# Amine uptake on an acidic coating when the amine can leave again

The attempt below is **wrong**: it applies the adsorption curve for irreversible binding to a coating that releases amine at an appreciable rate. The comments follow it to its wrong answer, locate the faulty line and repair it.

## Premises

**On the coating.** A microsensor carries $N$ equal, independent acid sites per unit area, each able to hold one amine molecule. The occupied fraction is the coverage $q$, and the signal, for example the mass added to a resonator, is proportional to $q$. The temperature is constant and no other vapour competes for the sites. The coating is bare at $t=0$, and from then on the cleanroom air has a constant bulk number concentration $c$ of amine.

**On the rate constants.** The sites respond to the concentration $c_s$ just above the coating, taken as uniform over it. Per site and unit time there are $kc_s(1-q)$ adsorptions and $k_dq$ desorptions. Thus $k$ is a volume per time and $k_d$ an inverse time.

**On "quasi-steady".** The flux from the bulk air to the coating is $h(c-c_s)$, with a constant mass-transfer coefficient $h$, a velocity. Quasi-steady supply is the premise that the air in between stores no amine, so that the arriving flux equals the net uptake:

$$N\frac{dq}{dt}=h\,(c-c_s).\tag{1}$$

**On the Damköhler number.** The product $kN$ is also a velocity: it is the flux that a bare coating takes up per unit of $c_s$. The ratio $\mathrm{Da}=kN/h$ compares this ability to bind with the ability of the air to deliver.

**On the numbers.** The air is an ideal gas at 295 K and 100 kPa, with an amine mole fraction $x$ of 1 ppb (parts in $10^9$). Then $c=xp/(k_BT)$ is 2.46 × 10¹⁶ m⁻³. The following parameters are assumed, and all numerical results belong to this model coating.

| Assumed parameter | Value |
|---|---|
| Site density $N$ | 10¹⁸ m⁻² |
| Adsorption constant $k$ | 10⁻¹⁹ m³/s |
| Desorption constant $k_d$ | 0.002 s⁻¹ |
| Mass-transfer coefficient $h$ | 0.01 m/s |

They give $\mathrm{Da}$ = 10 and $kc$ = 0.00246 s⁻¹. The quantity sought is the coverage after 3600 s.

## The wrong attempt

**The false argument.** "Since $\mathrm{Da}$ is well above 1, transport is the bottleneck. The details of the surface reaction hardly matter, so desorption can be dropped." On this ground the attempt writes

$$\frac{dq}{dt}=kc_s(1-q)\qquad\text{(wrong for this coating).}\tag{2}$$

**Eliminating the surface concentration.** Inserting (2) into (1) gives $\mathrm{Da}\,c_s(1-q)=c-c_s$, so that

$$c_s=\frac{c}{1+\mathrm{Da}(1-q)},\qquad \frac{dq}{dt}=\frac{kc\,(1-q)}{1+\mathrm{Da}(1-q)}.\tag{3}$$

**Integrating.** The variables separate as $kc\,dt=[1/(1-q)+\mathrm{Da}]\,dq$. Starting from $q=0$,

$$kct=G(q),\qquad G(q)\equiv-\ln(1-q)+\mathrm{Da}\,q.\tag{4}$$

Divided by $kc$, this is a sum of two times. The first, $-\ln(1-q)/(kc)$, is the time the reaction would need in undepleted air. The second, $Nq/(hc)$, is the time needed to deliver $Nq$ molecules per unit area at the largest possible flux, $hc$.

**The wrong answer.** At 3600 s the left side of (4) is 8.84, and the root is $q$ = 0.747. **This value is wrong.** So is the calibration obtained by reading (4) backwards, which assigns to a coverage $q$ at time $t$ the apparent concentration

$$c_{\mathrm{app}}=\frac{G(q)}{kt}.\tag{5}$$

## The symptom

**A check that reveals nothing.** Equation (4) has consistent dimensions and starts with the slope $kc/(1+\mathrm{Da})$. That slope is correct even with desorption, because a bare coating has nothing to release. Agreement in the initial slope therefore does not test the dropped term.

**The check that fails.** While the coverage rises, (1) requires $c_s<c$, and adsorption must outrun desorption. Together these give $kc(1-q)>kc_s(1-q)>k_dq$, or

$$q<q_e\equiv\frac{kc}{kc+k_d}.\tag{6}$$

The ceiling $q_e$ is the Langmuir equilibrium coverage, here 0.551. The attempt's answer lies above it. At that answer, desorption proceeds at 0.00149 s⁻¹ per site, while adsorption could reach no more than 6.22 × 10⁻⁴ s⁻¹ even in undepleted air. The coating would be losing amine at a moment when (4) has it gaining.

**Two signs in the sensor's own record.** Equation (4) predicts that $c_{\mathrm{app}}$ stays constant under constant exposure, and (3) predicts that the signal holds its value when the supply is switched to clean air. With desorption, as derived below, $c_{\mathrm{app}}$ drifts downward and the signal decays in clean air. Neither test requires knowing $k_d$ beforehand.

## The faulty line

**It is equation (2).** The steps from (2) to (4) are sound, and (4) is the correct curve for $k_d=0$. The transport law is not to blame either: the ceiling (6) does not contain $h$, and for any $h$ the curve (4) crosses it at the finite time $G(q_e)/(kc)$, here 2571 s.

**Why the argument for it fails.** The number $\mathrm{Da}$ compares adsorption with transport and does not contain $k_d$. It cannot decide whether desorption may be dropped. That requires a comparison of $k_dq$ with the adsorption rate in undepleted air, $kc(1-q)$, and in this setting $k_d$ is 0.815 times $kc$.

## The mended derivation

**Restoring the term.** Replace (2) by

$$\frac{dq}{dt}=kc_s(1-q)-k_dq.\tag{7}$$

Equating $N$ times this rate to the flux in (1) again gives a linear equation for $c_s$, with the result

$$c_s=\frac{c+(k_dN/h)\,q}{1+\mathrm{Da}(1-q)},\qquad \frac{dq}{dt}=\frac{kc(1-q)-k_dq}{1+\mathrm{Da}(1-q)}.\tag{8}$$

The new term in $c_s$ is the amine that the coating returns to the air above it. Because of this term, the denominator of the rate divides desorption as well as adsorption. Subtracting $k_dq$ from the finished rate (3) would miss that.

**What transport does and does not change.** Let $c_{\mathrm{eq}}(q)=k_dq/[k(1-q)]$ be the concentration that would be in equilibrium with coverage $q$. Then (8) reads

$$N\frac{dq}{dt}=\frac{c-c_{\mathrm{eq}}(q)}{\dfrac1h+\dfrac{1}{kN(1-q)}}.\tag{9}$$

The denominator is a transport resistance in series with a reaction resistance. Desorption leaves both unchanged and lowers the driving difference in the numerator. A large $\mathrm{Da}(1-q)$ makes the second resistance small beside the first, but it does not remove $c_{\mathrm{eq}}$.

**The step that makes the integral elementary.** The numerator of the rate in (8) equals $(kc+k_d)(q_e-q)$. Split the denominator at the same point:

$$1+\mathrm{Da}(1-q)=1+\mathrm{Da}(1-q_e)+\mathrm{Da}(q_e-q).$$

Separation of variables now gives

$$(kc+k_d)\,dt=\left[\frac{1+\mathrm{Da}(1-q_e)}{q_e-q}+\mathrm{Da}\right]dq.$$

Integrating from a bare coating and using $kc=q_e(kc+k_d)$,

$$\boxed{\,kct=q_e\left\{-\bigl[1+\mathrm{Da}(1-q_e)\bigr]\ln\!\left(1-\frac{q}{q_e}\right)+\mathrm{Da}\,q\right\}}\tag{10}$$

This holds for $0\le q<q_e$ under the premises stated at the start. The right side rises monotonically from zero to infinity, so each time has one coverage, and that coverage respects (6).

The exposure time $t$ is varied in the figure, which compares the coverages from (4) and (10) at fixed $\mathrm{Da}$ = 10 and $kc$ = 0.00246 s⁻¹, with $k_d$ = 0.002 s⁻¹ in (10). Both curves leave the origin with the same slope. The irreversible curve then crosses the ceiling $q_e$ = 0.551 at 2571 s and goes on towards full coverage, while the mended curve levels off towards $q_e$ from below.

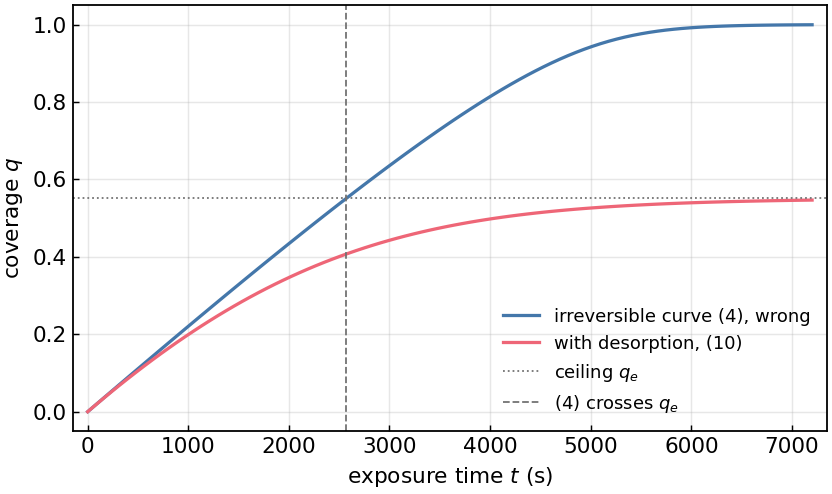

**Two limits.** For $k_d\to0$ we have $q_e\to1$, and (10) becomes (4). For $\mathrm{Da}\to0$ it becomes $q=q_e[1-e^{-(kc+k_d)t}]$, the solution of (7) with $c_s=c$.

**The late approach.** Near $q_e$ the logarithm dominates, and $q_e-q$ decays exponentially with the time constant

$$\tau=\frac{1+\mathrm{Da}(1-q_e)}{kc+k_d}.\tag{11}$$

Here $\tau$ is 1232 s, whereas (4) has the late time constant $1/(kc)$ = 407 s. In the irreversible curve the free sites run out, so the reaction resistance grows without bound and $h$ drops out of the time constant. With desorption the fraction $1-q_e$ stays free, and transport slows the approach to the end.

**The purge.** Set $c=0$ in (8) and start from coverage $q_0$. The time $t_p$ taken to fall to $q$ follows by the same separation:

$$k_dt_p=(1+\mathrm{Da})\ln\frac{q_0}{q}-\mathrm{Da}\,(q_0-q).\tag{12}$$

Of the released molecules, the fraction $h/[h+kN(1-q)]$ escapes and the rest bind again. Starting from the coverage that (10) gives at 3600 s, the signal halves in 2612 s, against $\ln2/k_d$ = 347 s without rebinding. Reading this slow decay as a simple exponential with rate $k_d$ would underestimate the very constant that the attempt dropped.

## The size of the error

**In the coverage.** At 3600 s, equation (10) gives $q$ = 0.480. The wrong answer, 0.747, is too high by 56 %.

**In the reported concentration.** Suppose the coating follows (10) but its readings are converted with (5). Define

$$\varepsilon(q)=\frac{c_{\mathrm{eq}}(q)}{c}=\frac{k_dq}{kc(1-q)}.$$

At equal coverage the true rate (8) is $1-\varepsilon$ times the rate (3), whatever the value of $\mathrm{Da}$. Multiplying (8) by $G'(q)=[1+\mathrm{Da}(1-q)]/(1-q)$ gives $dG/dt=kc(1-\varepsilon)$, and hence

$$\frac{c_{\mathrm{app}}}{c}=1-\frac1t\int_0^t\varepsilon\bigl(q(t')\bigr)\,dt'.\tag{13}$$

The irreversible formula thus reports the bulk concentration minus the time average of $c_{\mathrm{eq}}$. Since $\varepsilon$ rises from 0 towards 1 during the exposure, the report is too low and falls steadily, which is the drift named among the symptoms. The air is made to look cleaner than it is.

| Time (s) | $q$ from (4), wrong | $q$ from (10) | Excess of (4) over (10) (%) | $c_{\mathrm{app}}/c$ |
|---|---|---|---|---|
| 600 | 0.133 | 0.125 | 6 | 0.943 |
| 1800 | 0.392 | 0.321 | 22 | 0.815 |
| 3600 | 0.747 | 0.480 | 56 | 0.617 |
| 7200 | 1.000 | 0.547 | 83 | 0.354 |

**Early and late.** At first $q\simeq kct/(1+\mathrm{Da})$, so (13) gives a relative deficit of $k_dt/[2(1+\mathrm{Da})]$ to first order in $t$. At long times $c_{\mathrm{app}}$ approaches $G(q_e)/(kt)$ and falls as $1/t$, although the air has not changed.

**Low coverage is no safeguard.** As $c\to0$ at fixed $t$, both $q_e$ and $q$ tend to zero. Equation (10) then reduces to $q=(kc/k_d)(1-e^{-s})$ with $s=k_dt/(1+\mathrm{Da})$, and $G$ reduces to $(1+\mathrm{Da})q$. It follows that $c_{\mathrm{app}}/c\to(1-e^{-s})/s$, which is 0.734 at 3600 s. The error persists on an almost bare coating because $\varepsilon$ depends on the ratio of $q$ to $kc/k_d$.

**When (4) may be kept.** The average in (13) is smaller than the final value of $\varepsilon$. A relative error below a tolerance $\eta$ is therefore guaranteed if $\varepsilon(q)\le\eta$, that is, if

$$q\le\frac{\eta\,kc}{k_d+\eta\,kc}.$$

For a tolerance of 5 % this sufficient condition covers coverages up to 0.058, or the first 266 s of the exposure.

**The correct reading.** For a given pair $(q,t)$, solve (10) for $c$, remembering that $q_e$ depends on $c$. The root is unique: the rate (8) increases with $c$ at every coverage, so the time needed to reach $q$ falls monotonically from infinity to zero as $c$ rises from $c_{\mathrm{eq}}(q)$. For the coverage 0.480 at 3600 s this returns 1.00 ppb, while the irreversible formula reports 0.62 ppb, too low by 38 %.